One growing slice and the Ivantsov relations for plates and needles

Dear colleague,

The tip speed v and tip radius r of your precipitates enter diffusion theory through one number, p = v r/(2D), and the supersaturation fixes that number. A single thin slice of the matrix is enough to derive the relation. The slice ignores diffusion along the growth direction, yet it gives the same p as the full steady problem. Below I solve the slice, put numbers in, and then compare it with the general solution.

1. The model system

Take a supersaturated pad of a model wiring alloy in which a solute-rich phase grows as plates or as needles. The premises are these:

– The diffusivity D in the matrix is constant and isotropic, and there is no diffusion inside the precipitate.
– Both phases have the same volume per atom, so atomic fractions serve as concentrations and nothing flows.
– The matrix touching the precipitate has the concentration c_e at every point of the interface. Curvature and interface kinetics do not change it.
– The matrix is unbounded, and far away it has the concentration c_∞.
– The precipitate has the uniform concentration c_p, with c_e < c_∞ < c_p.

The supersaturation is

Ω = (c_∞ − c_e)/(c_p − c_e),

which lies between 0 and 1. For the numbers I use assumed values: c_∞ = 6 %, c_e = 1 %, c_p = 26 %, D = 100 nm²/s and r = 20 nm. They give Ω = 0.200.

2. The smallest model: one slice

Cut a thin layer perpendicular to the growth direction and let solute move within the layer but not out of it. The tip reaches the layer at time t = 0. Afterwards a needle appears in it as a growing disc of radius S(t), and a plate appears as a growing slab of half-thickness S(t). Let d be the number of directions in which S is measured: d = 1 for the slab and d = 2 for the disc. With s the distance from the midplane or axis, the slice obeys

∂c/∂t = D [∂²c/∂s² + ((d − 1)/s) ∂c/∂s] for s > S,
c = c_e at s = S, and c → c_∞ as s → ∞,
(c_p − c_e) dS/dt = D ∂c/∂s at s = S.

The last line is the solute balance: the advancing interface must raise the concentration from c_e to c_p, and diffusion supplies the difference.

Try S² = 4pDt with constant p, and let c depend on the single variable u = s²/(4Dt). The interface then sits at u = p. With a prime for d/du, the diffusion equation becomes

u c″ + (d/2 + u) c′ = 0.

In the balance, dS/dt = 2pD/S and ∂c/∂s = c′ S/(2Dt). Multiplying both sides by S and using S² = 4pDt leaves

c′(p) = c_p − c_e.

The differential equation is of first order in c′, so this one value fixes the whole slope:

c′(u) = (c_p − c_e) (p/u)^(d/2) exp(p − u).

Integrating from the interface to infinity must give c_∞ − c_e. Hence

Ω = p^(d/2) exp(p) ∫ u^(−d/2) exp(−u) du, with u running from p to ∞.

For the two shapes this reads

plate (d = 1): Ω = √(πp) exp(p) erfc(√p),
needle (d = 2): Ω = p exp(p) E₁(p),

where E₁(p) is the integral of exp(−u)/u from p to ∞.

A solute count checks the needle result. The excess held in the disc, (c_p − c_∞) π S², must equal the amount missing outside it. In the variable u this requirement is

1 − Ω = exp(p) ∫ E₁(u) du, with u from p to ∞.

Integration by parts turns the right side into 1 − p exp(p) E₁(p), as it should be.

3. From the slice to the tip

Stack the slices again. A slice at distance a behind the tip was reached a time t = a/v ago, so its precipitate has S² = 4pDa/v. A parabola with tip radius r has S² = 2ra. Equating the two gives

p = v r/(2D).

The stack of slices is therefore a parabolic plate or a paraboloidal needle that moves without changing shape.

For the assumed alloy, the two relations have these roots:

plate: p = 0.0169, so v = 0.169 nm/s,
needle: p = 0.0988, so v = 0.988 nm/s.

Both speeds belong to the assumed r. If r is halved at the same Ω and D, p stays put and v doubles: the needle would run at 1.98 nm/s. Nothing in the premises selects one of these pairs, so v and r separately need a further condition.

4. The general statement

Now restore diffusion in all directions. Use a frame that moves with the tip, with z pointing forward and the origin at the focus of the parabola. Let ρ be the distance from the midplane or axis, and let R = √(ρ² + z²). The steady field obeys

D ∇²c + v ∂c/∂z = 0.

The precipitate surface is R + z = r. This is the same as z = r/2 − ρ²/(2r), a parabola with tip radius r. Try a concentration that depends on

w = v (R + z)/(2D)

alone, so that every surface of constant concentration is a parabola with the same focus. Three geometrical facts are needed:

|∇(R + z)|² = 2(R + z)/R,
∇²(R + z) = d/R,
∂(R + z)/∂z = (R + z)/R.

Inserting them, with a prime now for d/dw, gives

w c″ + (d/2 + w) c′ = 0.

This is the slice equation with w in place of u. The surface is w = vr/(2D) = p. There the solute balance along the normal n is (c_p − c_e) v n_z = D n·∇c, and the same facts reduce it to c′(p) = c_p − c_e at every point of the surface. Equation, interface value, slope and far value all agree with those of the slice, so the relation between Ω and p agrees too. These are Ivantsov's solutions for the parabolic plate and the paraboloidal needle.

5. What the slice gets right and what it gets wrong

The slice gives the right p, the right shape and the right product v r. Its concentration field away from the interface is different. Behind the tip, use ρ² = (R − z)(R + z) to write the two variables as

full problem: w = (v/2D) ρ²/(R − z),
slice: u = (v/2D) ρ²/(r − 2z).

On the surface R = r − z, and the two are equal. Outside it R > r − z, so w < u. Since c rises with its variable, the slice overestimates the concentration there.

For the model needle, look 100 nm behind the tip, where the needle radius is 63.2 nm, and go out to 150 nm from the axis. The slice gives 4.64 % and the full solution gives 4.17 %.

Ahead of the tip the contrast is simpler. A slice that the tip has not reached still has c_∞ = 6 % everywhere. In the full solution, the point on the axis 100 nm ahead of the tip has already fallen to 5.48 %.

So if you map composition around a needle, compare the map with the function of w. If you want p alone, the slice suffices.

6. The limits

Substituting u = p + y puts both shapes into one formula:

Ω = ∫ exp(−y) (1 + y/p)^(−d/2) dy, with y from 0 to ∞.

The integrand grows with p at every y > 0, and Ω runs from 0 to 1 as p runs from 0 to ∞. Each Ω between 0 and 1 therefore has one p. At equal p the integrand is smaller for d = 2 than for d = 1. A needle thus needs a larger p than a plate to reach the same Ω, and at equal r and D it advances faster.

Small Ω. For the plate, exp(p) and erfc(√p) both tend to 1 as p → 0, so Ω → √(πp) and

p → Ω²/π (plate).

For the needle, E₁(p) approaches −ln p − γ, with γ Euler's constant. Then Ω approaches p(−ln p − γ), which is not a pure power of p.

Ω near 1. Here p is large. In p(1 − Ω) the factor p[1 − (1 + y/p)^(−d/2)] tends to (d/2)y and never exceeds it. The integral of y exp(−y) is 1, so p(1 − Ω) → d/2. This means

p → 1/(2(1 − Ω)) (plate),
p → 1/(1 − Ω) (needle).

The needle needs a larger p than the plate at every Ω shown, and both curves approach their limits as Ω nears 1, while the plate also follows Ω²/π at small Ω. The figure plots the roots p of the two full relations against Ω, together with these three limits; no other parameter enters.

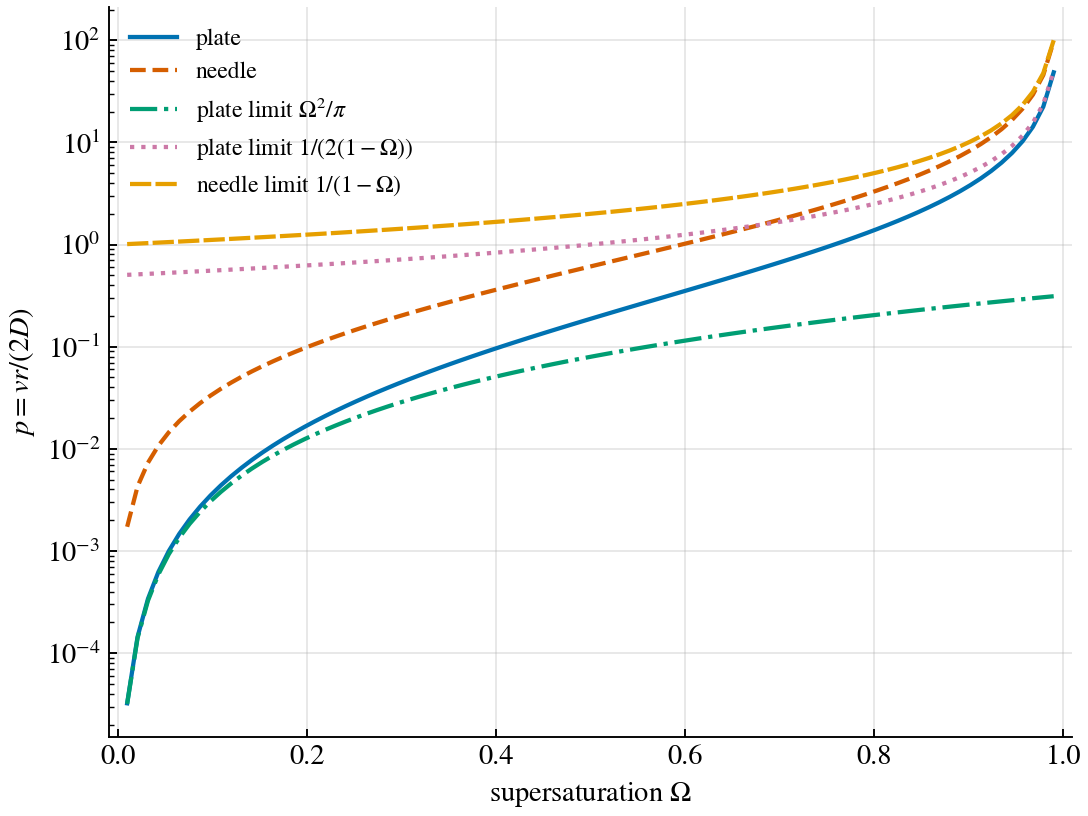

The roots of the full relations, beside these limits, are:

Ω = 0.01: plate p = 3.22 × 10⁻⁵, limit Ω²/π = 3.18 × 10⁻⁵; needle p = 0.00173.
Ω = 0.5: plate p = 0.187; needle p = 0.610.
Ω = 0.99: plate p = 48.5, limit 50.0; needle p = 98.0, limit 100.

7. Using it on a micrograph

The shape gives r without any knowledge of D. Measure the needle radius S at a distance a behind the tip, and take r = S²/(2a). Two images at different times give v. With Ω known from the three concentrations, the needle relation gives p, and then

D = v r/(2p) = v S²/(4ap).

As a made-up reading for the same alloy, let S = 70 nm at a = 100 nm, and let v = 0.8 nm/s. Then r = 24.5 nm and D = 99.2 nm²/s. Had you treated the same object as a plate, the smaller p would have returned D = 581 nm²/s. Establish the three-dimensional shape, therefore, before you turn a growth speed into a diffusivity.